Student: The Murrell–Laidler theorem says that the lowest pass between two minima has one negative Hessian eigenvalue. If the most symmetric route crosses a stationary point with two, why can't that point be the pass? And lowest among what?

Lecturer: Among all continuous paths, so let us fix the terms. The nuclei move on a single potential energy surface V(q), where q stands for n ≥ 2 internal coordinates ranging over an open region. Overall translations and rotations have been removed. A point is stationary if ∇V = 0 there. The Hessian H is the matrix of second derivatives ∂²V/∂qᵢ∂qⱼ, and the index of a stationary point is the number of negative eigenvalues of H, counted with multiplicity. A path is a continuous curve from a minimum A to a different minimum B. Its height is the largest value of V on it, and the points where that value is reached are its highest points. We need three premises.

(P1) V has continuous third derivatives.

(P2) H has no zero eigenvalue at any stationary point.

(P3) Among the paths from A to B there is one of least height. We call such a path a lowest path, and its height E*.

The claim is that every lowest path passes through a stationary point of index 1 whose energy is E*.

Student: I object already. Eigenvalues depend on the coordinates. If I replace angles by mass-weighted distances, I get different numbers.

Lecturer: You get different numbers with the same signs. Let q be a smooth function of new coordinates w, with an invertible Jacobian Jₖᵢ = ∂qₖ/∂wᵢ. The chain rule, applied twice, gives

∂²V/∂wᵢ∂wⱼ = (JᵀHJ)ᵢⱼ + Σₖ (∂V/∂qₖ) ∂²qₖ/∂wᵢ∂wⱼ.

At a stationary point the sum vanishes, and the new Hessian is JᵀHJ. By Sylvester's law of inertia it has as many negative, zero and positive eigenvalues as H. The index is therefore independent of the coordinates, and so is the height of a path.

Student: Then why should a highest point be stationary at all? At the top of a smooth path the slope along the path vanishes, but that says nothing about the slope across it.

Lecturer: A slope across it would let us lower the path. Let every point of a lowest path slide downhill according to dq/dτ = −∇V, where τ is an auxiliary parameter. By P1 the gradient is continuously differentiable, and the path is a compact set. The solutions therefore exist over a short common interval of τ and depend continuously on the starting point, so the curve stays continuous. Its ends stay at A and B, where the gradient is zero. For each sliding point,

dV/dτ = ∇V · dq/dτ = −|∇V|².   (1)

Stationary points do not move, and every other point loses energy. The new path is thus no higher than E*, and by the definition of E* it cannot be lower. Its highest points have lost no energy, so they are stationary points that already lay on the original path.

There are finitely many of them. By P2 and the inverse function theorem applied to ∇V, each stationary point has a neighbourhood containing no other, and a closed set of isolated points within a compact set is finite. From now on we work with this relaxed path.

Student: You still have to exclude index 0, and every index from 2 upward.

Lecturer: Both follow from Taylor's theorem. Put the origin at a stationary point S of energy V₀, and take the axes along orthonormal eigenvectors of H, with eigenvalues λᵢ. In a small closed ball about S, P1 supplies a constant M > 0 that bounds the magnitude of the third derivative of V taken along any three unit vectors. In that ball,

V = V₀ + ½ Σᵢ λᵢqᵢ² + R, with |R| ≤ M|q|³/6.   (2)

The same bound shows that the second derivative along any unit vector differs from its value at S by at most M|q|.

Suppose the index is 0, and let λ > 0 be the smallest eigenvalue. Then V − V₀ ≥ λ|q|²/2 − M|q|³/6, which is positive for 0 < |q| < 3λ/M. Any path that reaches or leaves S passes through points higher than S, so S is not a highest point. This applies to A and B as well, and E* lies above both.

Student: Now the case I asked about. With two negative eigenvalues, S can be the top of a path.

Lecturer: It can, but we can walk round it. Let the index be 2 or more, and pick two negative eigenvalues −a₁ and −a₂, with a₁ ≥ a₂ > 0. Call their coordinates x₁ and x₂. Set the other coordinates to zero and go round a circle inside the ball, x₁ = r cos φ, x₂ = r sin φ. Equation (2) becomes

V − V₀ = −½r²(a₁cos²φ + a₂sin²φ) + R
= −½a₂r² − ½(a₁ − a₂)r²cos²φ + R.

The term in a₁ − a₂ is zero or negative, so at every angle

V ≤ V₀ − ½a₂r² + Mr³/6.   (3)

For r < 3a₂/M the whole circle lies below S. To leading order in r, the top of any arc of it is lower than S by at least a₂r²/2. The smaller of the two magnitudes sets the bound because an arc may have to cross the x₂ axis. There cos φ = 0, and the drop equals a₂r²/2 to within Mr³/6.

Student: That is a circle, and I wanted a path from A to B. My path need not touch your circle or lie in its plane. It might come in obliquely, with components along directions in which the energy rises. How do you join the two without climbing above S?

Lecturer: We construct the joins. Write x = (x₁, x₂), and collect the remaining n − 2 coordinates in y; for n = 2, omit y throughout. Choose b > 0 at least as large as every remaining eigenvalue, and choose κ with 0 < κ ≤ 1 and bκ² ≤ a₂/2. Enclose S in the box

|x| ≤ r, |y| ≤ κr,

and call the part of its boundary with |x| = r the wall. Everywhere in the box |q| ≤ √2 r. Take r so small that the box lies in the ball, contains no other stationary point, and satisfies Mr ≤ a₂/4.

The box has two properties. First, its wall is low. On the wall, (2) gives

V − V₀ ≤ −½a₂r² + ½bκ²r² + M(√2 r)³/6
≤ −(1/4 − √2/12)a₂r²
< −a₂r²/8.   (4)

Second, the surface is concave along any line in the box that is parallel to the x₁ axis. The second derivative along that axis is −a₁ ≤ −a₂ at S, so throughout the box

∂²V/∂x₁² ≤ −a₂ + √2 Mr ≤ −(1 − √2/4)a₂ < 0.   (5)

Now let S be a highest point of the relaxed path, so that V₀ = E*. The minima A and B lie outside the box. Let P be the first point of the path in the box and Q the last. Both are on the boundary and neither is stationary, so neither is a highest point: V(P) < E* and V(Q) < E*.

If P is not on the wall, move from it parallel to the x₁ axis, in a direction in which the initial slope is zero or negative. By (5) the slope decreases as you go, so the energy does not rise. Since y stays fixed, you end on the wall. Next keep x fixed and shrink y to zero along a straight line. This keeps you on the wall and brings you to the circle. Do the same from Q, and connect the two landing points by an arc of the circle, which is also part of the wall. On the entire detour from P to Q,

V ≤ max{V(P), V(Q), E* − a₂r²/8} < E*.   (6)

Replace the stretch of the path between P and Q by this detour. The new path avoids S and has gained no new point of energy E*.

Student: So the barrier has fallen by a₂r²/2? What if the path has a second summit somewhere else, just as high?

Lecturer: The amount a₂r²/2 belongs to the arc. The height of the whole path is the largest energy on the arc, the joins and the untouched stretches, so we must deal with every summit. The relaxed path has finitely many highest points, all stationary and none of index 0. Remove those of index 2 or more, one after another, by the construction just given. If no point of energy E* were left, V would be below E* all along the resulting path. A continuous function on a compact set attains its maximum, so that path would have a height below E*, contrary to the definition of E*. At least one highest point must survive, and its index is 1.

That is the Murrell–Laidler theorem. Under P1 to P3, every lowest path contains a stationary point of index 1 at the energy E*, and it can be deformed into a lowest path whose highest points are all of this kind. The same construction shows that a path whose sole highest point has index 2 or more is not a lowest path.

Student: Your detour seems too powerful. Why can't I use it to get round a point of index 1 too?

Lecturer: With a single negative direction, x has one component, and the circle |x| = r shrinks to the two points x = r and x = −r, with no arc between them. Any curve that goes from one to the other within the ball must cross the hyperplane x = 0. Within that hyperplane all the eigenvalues are positive, so the argument for index 0 gives V ≥ V₀ there, close to S. No small detour passes below S.

Student: And is P2 needed, or is it just convenient?

Lecturer: The conclusion can fail without it. In dimensionless variables take U = 2ξ⁶ − 3ξ⁴ + η², which has minima at ξ = ±1, η = 0. Every path between them crosses ξ = 0, where U = η² ≥ 0. On the straight path, U = ξ⁴(2ξ² − 3) ≤ 0. The lowest pass is therefore the origin, where the Hessian has the eigenvalues 0 and 2. Neither is negative.

Student: What does the index change in a rate calculation?

Lecturer: Classical harmonic transition-state theory takes one unstable direction as the reaction coordinate and integrates the Boltzmann factor over the others, using the quadratic part of (2). Write β for the reciprocal of Boltzmann's constant times the temperature. At index 1, each remaining direction contributes the finite integral

∫ exp(−βλᵢqᵢ²/2) dqᵢ = √(2π/(βλᵢ)),

taken over the whole real line. At index 2, with x₁ as the reaction coordinate, the integrand along x₂ is exp(+βa₂x₂²/2), and the integral diverges. The theorem guarantees a point at the height of the lowest pass where all these integrals converge.

Student: Show me on methane. The direct way to turn a tetrahedron into its mirror image is to flatten it into a square and carry on through.

Lecturer: Take a model of CH₄ with two coordinates. Its surface and parameters are assumed, and the results are the model's. Label the hydrogens k = 0, 1, 2, 3. Hold each bond at an assumed length d = 1.1 Å and at the azimuth kπ/2 about a z axis through the carbon. Let bond k tilt out of the plane perpendicular to that axis by the angle

θₖ = v + (−1)ᵏu, with |u| + |v| < π/2.

Thus u puckers the molecule, with the bonds alternately up and down, and v folds it like an umbrella. The point u = v = 0 is the planar square, and u = 0 with v ≠ 0 is a square pyramid.

At v = 0 the cosine of the angle between neighbouring bonds is −sin²u, and between opposite bonds it is 2sin²u − 1. These agree when sin²u = 1/3, so the regular tetrahedra lie at u = ±u₀, with u₀ = 0.615 rad, or 35.3°. The triple product of the unit vectors along bonds 0, 1 and 2 is 2cos²u sin u. It has opposite signs for the two tetrahedra and is unchanged by rotation, so they are distinct mirror forms of the labelled molecule. They are our A and B.

With p = u/u₀ and s = v/v₀, assume the surface

V = E₁(1 − p²)² + E₂(s⁴ − 2s²) + 2Gp²s²,   (7)

and the assumed values v₀ = 0.5 rad, E₁ = 6 eV, E₂ = 1 eV and G = 3 eV. These satisfy 0 < E₂ < G < E₁.

Student: I want all the stationary points, including any away from the symmetry axes.

Lecturer: The derivatives are

∂V/∂p = 4p[E₁(p² − 1) + Gs²],
∂V/∂s = 4s[E₂(s² − 1) + Gp²].

Away from the axes both brackets would have to vanish. Eliminating s² and p² in turn gives

(E₁E₂ − G²)p² = E₂(E₁ − G),
(E₁E₂ − G²)s² = E₁(E₂ − G).

The first right side is positive and the second negative, whereas the left sides cannot have opposite signs. So all the stationary points lie on the axes. There the mixed derivative 8Gps vanishes, and the Hessian eigenvalues in the coordinates p and s are

∂²V/∂p² = 4E₁(3p² − 1) + 4Gs²,
∂²V/∂s² = 4E₂(3s² − 1) + 4Gp².

There are five stationary points.

Two tetrahedra, p = ±1, s = 0: energy 0, eigenvalues 8E₁ and 4(G − E₂), index 0.

The square, p = s = 0: energy E₁, eigenvalues −4E₁ and −4E₂, index 2.

Two pyramids, p = 0, s = ±1: energy E₁ − E₂, eigenvalues −4(E₁ − G) and 8E₂, index 1.

The polynomial (7) satisfies P1, and this list verifies P2. Your direct route, s = 0, has V = E₁(1 − p²)². Its sole highest point is the square, at 6 eV, and the square has index 2. So your route is not a lowest path.

Student: Then give me a₁ and a₂, and show me what the detour gains.

Lecturer: We use mass-weighted coordinates at the square. Let the hydrogen mass be m = 1.008 amu and the carbon mass m₀ = 12.011 amu, and let a dot denote a time derivative. At the square all velocities are along z, and hydrogen k moves relative to the carbon with the velocity d[v̇ + (−1)ᵏu̇]. Keeping the centre of mass at rest gives the carbon the velocity ż = −4mdv̇/(m₀ + 4m). The kinetic energy is then

½m₀ż² + 2m(ż + dv̇)² + 2md²u̇² = ½d²(μ₁u̇² + μ₂v̇²),

with μ₁ = 4m and μ₂ = 4mm₀/(m₀ + 4m). Define x₁ = L₁p and x₂ = L₂s, where L₁² = μ₁d²u₀² and L₂² = μ₂d²v₀². The kinetic energy becomes ½(ẋ₁² + ẋ₂²), and the eigenvalues at the square become −a₁ and −a₂, with

a₁ = 4E₁/L₁² = 13.0 eV/(amu Å²),
a₂ = 4E₂/L₂² = 4.38 eV/(amu Å²).

Here L₁² = 1.85 amu Å² and L₂² = 0.913 amu Å². A small displacement along either axis obeys ẍ = ax, with a = a₁ or a₂, so its angular frequency is i√a. The imaginary wavenumbers have the magnitudes √a/(2πc), where c is the speed of light: 1879 cm⁻¹ for puckering and 1091 cm⁻¹ for the umbrella motion.

Choose r = 0.3 L₂, which is smaller than both L₁ and L₂. Follow your route from one tetrahedron as far as x₁ = r, take the half circle to x₁ = −r, and continue to the other tetrahedron. On the straight stretches the energy rises towards the circle, so the top of this path is on the arc.

Student: But on the arc you now have quartic terms. They could move the top away from the x₂ axis.

Lecturer: Put t = sin²φ, so that p² = r²(1 − t)/L₁² and s² = r²t/L₂². Then (7) is quadratic in t, and its slope is linear in t. The slopes at the two ends are

at t = 0: dV/dt = ½(a₁ − a₂)r² + 2r⁴[G/(L₁²L₂²) − E₁/L₁⁴] = 0.354 eV,
at t = 1: dV/dt = ½(a₁ − a₂)r² + 2r⁴[E₂/L₂⁴ − G/(L₁²L₂²)] = 0.346 eV.

Both are positive, so the slope is positive in between, and the top is at t = 1, on the x₂ axis. It lies below the square by

Δ = ½a₂r² − E₂r⁴/L₂⁴.   (8)

The leading term, the one in (3), is 0.180 eV. The quartic term takes back 0.0081 eV, leaving Δ = 0.172 eV. The detour lowers the height from 6 eV to 5.828 eV.

Student: That is lower, but you haven't shown me the lowest, and P3 is still an assumption.

Lecturer: In this model we can prove it. Every path from p = 1 to p = −1 crosses p = 0, where

V = E₁ − E₂ + E₂(1 − s²)² ≥ E₁ − E₂.

No path has a height below E₁ − E₂. Now take the path p = cos φ, s = sin φ, with φ from 0 to π. It stays in the allowed region, since |u| + |v| ≤ √(u₀² + v₀²) = 0.793 rad, which is less than π/2. With t = sin²φ again, (7) gives

V = (E₁ + E₂ − 2G)t² + 2(G − E₂)t,
dV/dt = 2(G − E₂)(1 − t) + 2(E₁ − G)t > 0.

The energy climbs steadily to E₁ − E₂ at t = 1 and then descends to the other tetrahedron. This path attains the lower bound, so P3 holds, with E* = E₁ − E₂ = 5 eV. The model's lowest pass for stereomutation is the square pyramid, or its mirror image, 1 eV below the planar square. Its Hessian eigenvalues in p and s are −12 eV and +8 eV: one of them is negative, as the theorem requires.

The energy V of the model (7) is plotted against p along our three paths between the tetrahedra at p = ±1. Your direct route peaks at the square, at 6 eV, and the detour with r = 0.3 L₂ departs from it only near the top, lowering the summit by 0.172 eV. The path p = cos φ, s = sin φ peaks at the pyramid, where it just touches the level E* = 5 eV that every path must reach.

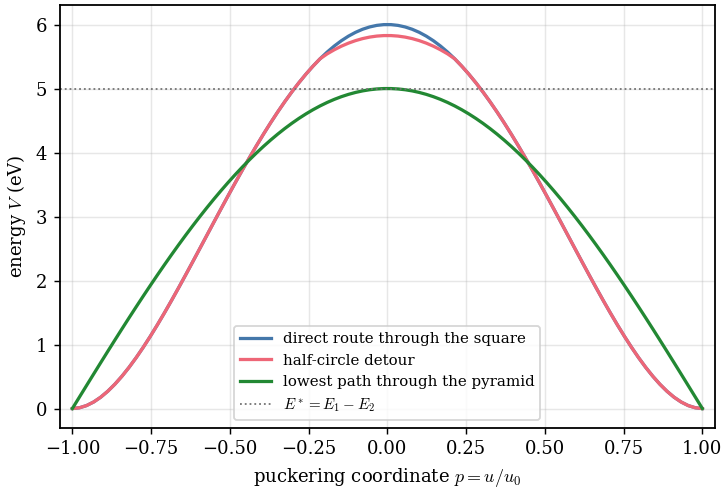

